\section{Leakage limit on the number of layers in a vertical NOR string}

\subsection{Conventions and premises}

A vertical NOR string connects $N$ cell transistors in parallel between a local source pillar and a local drain pillar. Each word-line layer contributes one cell to a given pair of pillars, so $N$ is also the number of layers. The cells are n-channel transistors, gate voltages are measured from the source pillar, and currents are counted positive from drain pillar to source pillar. During a read one cell is selected, and the other $N-1$ cells have their gates at a common voltage $V_0$. The derivation rests on the following premises.

\begin{enumerate}
\item Each pillar is an equipotential, and the voltage between the pillars is the same in every read. Current passes between the pillars through the cells alone, and the current of a cell depends on its own gate voltage and its own threshold.
\item The threshold $V_{\mathrm{t},j}$ of cell $j$ is the gate voltage at which the cell carries a fixed reference current $I_0$ at the read voltage between the pillars.
\item Every threshold satisfies $V_{\mathrm{t},j}\ge V_1$, with $V_1\ge V_0$. Every set of thresholds that obeys this condition is admitted for the unselected cells, including the set in which all of them equal $V_1$.
\item Below threshold, down to the gate voltage $V_0$, the current changes by a factor of ten for each change $S_{\mathrm w}$ of the gate voltage. The swing $S_{\mathrm w}>0$ is the same for all cells.
\item A selected cell in the conducting state carries at least the current $I_{\mathrm{on}}>0$.
\end{enumerate}

The read margin $m>0$ is defined as the smallest permitted ratio of $I_{\mathrm{on}}$ to the summed current of the unselected cells. The requirement is that this ratio be at least $m$ for every admitted set of thresholds.

\subsection{Current of one unselected cell}

Premise 4 states that the logarithm of the current $I_j$ has a constant slope in the gate voltage $V_{\mathrm G}$:
\begin{equation}
\frac{\mathrm d \log_{10}(I_j/I_0)}{\mathrm d V_{\mathrm G}}=\frac{1}{S_{\mathrm w}},
\qquad V_0\le V_{\mathrm G}\le V_{\mathrm{t},j}.
\label{eq:nor-slope}
\end{equation}
Integration from $V_0$ to $V_{\mathrm{t},j}$, with $I_j(V_{\mathrm{t},j})=I_0$ from premise 2, gives
\begin{equation}
0-\log_{10}\frac{I_j(V_0)}{I_0}=\frac{V_{\mathrm{t},j}-V_0}{S_{\mathrm w}} .
\label{eq:nor-integrated}
\end{equation}
Solving for the current yields
\begin{equation}
I_j(V_0)=I_0\,10^{-(V_{\mathrm{t},j}-V_0)/S_{\mathrm w}} .
\label{eq:nor-cell}
\end{equation}
The right-hand side decreases as $V_{\mathrm{t},j}$ increases. Since $V_{\mathrm{t},j}\ge V_1$, each unselected cell therefore obeys
\begin{equation}
I_j(V_0)\le I_1,\qquad
I_1=I_0\,10^{-(V_1-V_0)/S_{\mathrm w}},
\label{eq:nor-worst-cell}
\end{equation}
with equality when its threshold equals $V_1$.

\subsection{Sum over the string and the layer limit}

By premise 1 and Kirchhoff's current law, the currents of the parallel cells add. Number the unselected cells from 1 to $N-1$. Their summed current $I_{\mathrm{leak}}$ is bounded by
\begin{equation}
I_{\mathrm{leak}}=\sum_{j=1}^{N-1} I_j(V_0)\le (N-1)\,I_1 .
\label{eq:nor-sum}
\end{equation}
The bound is reached when all unselected cells have the threshold $V_1$, which premise 3 admits. It is therefore the largest leakage that the requirement has to cover. The ratio $I_{\mathrm{on}}/I_{\mathrm{leak}}$ is at least $m$ for every admitted set of thresholds if and only if
\begin{equation}
m\,(N-1)\,I_1\le I_{\mathrm{on}} .
\label{eq:nor-margin}
\end{equation}
For $N=1$ there is no unselected cell, and this form of the condition is satisfied. Division by the positive quantity $mI_1$ and insertion of $I_1$ from Eq.~(\ref{eq:nor-worst-cell}) give the layer limit
\begin{equation}
N-1\le B,\qquad
B=\frac{I_{\mathrm{on}}}{m I_0}\,10^{(V_1-V_0)/S_{\mathrm w}} .
\label{eq:nor-limit}
\end{equation}
Since $N-1$ is an integer, the largest permitted number of layers is
\begin{equation}
N_{\max}=1+\lfloor B\rfloor ,
\label{eq:nor-integer}
\end{equation}
where $\lfloor B\rfloor$ is the largest integer that does not exceed $B$.

\subsection{Voltage needed for a given number of layers}

For $N\ge 2$ the logarithm of Eq.~(\ref{eq:nor-limit}) can be taken on both sides. The logarithm is an increasing function, so the direction of the inequality is kept:
\begin{equation}
V_1-V_0\ge S_{\mathrm w}\log_{10}\frac{m\,(N-1)\,I_0}{I_{\mathrm{on}}} .
\label{eq:nor-voltage}
\end{equation}
If the right-hand side is negative, the condition $V_1\ge V_0$ of premise 3 is the stronger one. Where Eq.~(\ref{eq:nor-voltage}) sets the voltage, doubling the number $N-1$ of unselected cells raises the required separation by
\begin{equation}
\Delta V_{\times 2}=S_{\mathrm w}\log_{10}2 .
\label{eq:nor-double}
\end{equation}
The number of unselected cells thus enters the voltage requirement through its logarithm, whereas the separation $V_1-V_0$ enters the layer limit through an exponential. Lowering $V_0$ by one swing $S_{\mathrm w}$ multiplies $B$ by ten.

The same relation fixes the tolerable loss of threshold. Let the lowest threshold fall from $V_1$ to $V_1-\delta$, with $0\le\delta\le V_1-V_0$ and the other parameters unchanged. Equation~(\ref{eq:nor-limit}) then becomes $N-1\le B\,10^{-\delta/S_{\mathrm w}}$. A string with $2\le N\le N_{\max}$ keeps its margin as long as
\begin{equation}
\delta\le S_{\mathrm w}\log_{10}\frac{B}{N-1} .
\label{eq:nor-drift}
\end{equation}
If this bound exceeds $V_1-V_0$, the range assumed for $\delta$ sets the limit instead.

\subsection{Separation of the two read states}

The margin $m$ compares the selected conducting cell with the unselected cells. The two read states can also be compared by their total string currents. In the non-conducting state the total includes the current of the selected cell. Let the selected gate be at $V_{\mathrm R}$, and let the threshold of a non-conducting selected cell be at least $V_2>V_{\mathrm R}$. If the swing $S_{\mathrm w}$ also applies between $V_{\mathrm R}$ and this threshold, the steps that led to Eq.~(\ref{eq:nor-worst-cell}) bound its current by
\begin{equation}
I_{\mathrm{off}}=I_0\,10^{-(V_2-V_{\mathrm R})/S_{\mathrm w}} .
\label{eq:nor-off}
\end{equation}
The total current in the conducting state is at least $I_{\mathrm{on}}$, because the leakage adds to it. The total current in the non-conducting state is at most $I_{\mathrm{off}}+(N-1)I_1$. The ratio of the two totals is therefore at least
\begin{equation}
\rho=\frac{I_{\mathrm{on}}}{I_{\mathrm{off}}+(N-1)I_1} .
\label{eq:nor-ratio}
\end{equation}
Requiring $\rho\ge r$ for a prescribed ratio $r>0$ and solving for $N-1$ gives
\begin{equation}
N-1\le\frac{I_{\mathrm{on}}/r-I_{\mathrm{off}}}{I_1} .
\label{eq:nor-state-limit}
\end{equation}
This condition is sufficient for a state ratio of $r$. For $r=m$ its right-hand side equals $B-I_{\mathrm{off}}/I_1$. The selected cell thus takes up the share of the leakage budget that $I_{\mathrm{off}}/I_1$ unselected cells at the lowest threshold would use.

\subsection{Numerical illustration}

Consider a model string with single-crystal silicon channels and a given swing of 80~mV per decade. The remaining parameters are assumed: $I_0=$ 100~nA, $I_{\mathrm{on}}=$ 2000~nA, $V_0=$ 0.3~V, $V_1=$ 0.5~V and $m=$ 100. The results belong to this model.

The separation $V_1-V_0$ spans 2.5 decades of current. Equation~(\ref{eq:nor-worst-cell}) gives $I_1=$ 316~pA for a cell at the lowest threshold, and Eq.~(\ref{eq:nor-limit}) gives
\begin{equation}
B=63.2,\qquad N_{\max}=64 .
\label{eq:nor-number}
\end{equation}
At this number of layers the largest summed leakage is 19.9~nA, and the ratio of $I_{\mathrm{on}}$ to it is 100.4. One more layer would reduce the ratio to 98.8, below the required margin.

Equation~(\ref{eq:nor-limit}) makes the limit $B$ on the number of unselected cells exponential in the separation $V_1-V_0$. The figure shows $B$ for the swing of the model string, 80~mV per decade, and for a smaller and a larger swing, with $I_0=$ 100~nA, $I_{\mathrm{on}}=$ 2000~nA and $m=$ 100 held fixed. On the logarithmic axis each curve is a straight line that is steeper for a smaller swing, so at the marked separation of 200~mV the smaller swing permits more unselected cells and the larger one fewer.

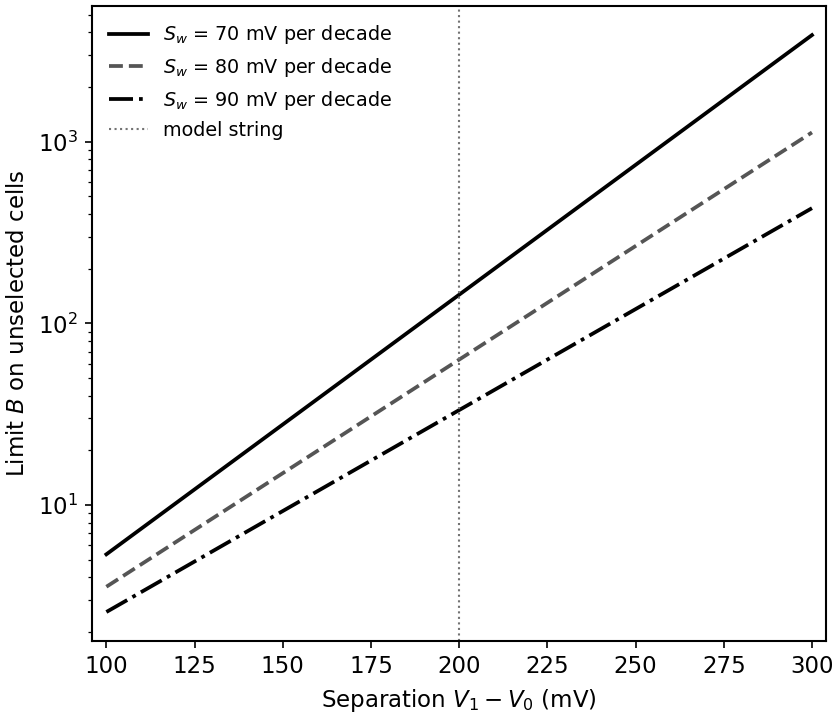

Doubling the number of unselected cells at the same margin costs 24.1~mV of additional separation by Eq.~(\ref{eq:nor-double}). Lowering $V_0$ by one swing instead raises the limit to 633 layers. A string built with 32 layers, a number chosen for this example, tolerates by Eq.~(\ref{eq:nor-drift}) a fall of the lowest threshold of up to 24.8~mV.

For the two read states, assume further $V_{\mathrm R}=$ 1.5~V and $V_2=$ 1.7~V. Then $I_{\mathrm{off}}=$ 316~pA, and Eq.~(\ref{eq:nor-ratio}) gives $\rho=$ 98.8 at $N=N_{\max}$. This is below $m$, although the leakage condition is met. Demanding $\rho\ge m$ through Eq.~(\ref{eq:nor-state-limit}) lowers the limit to 63 layers.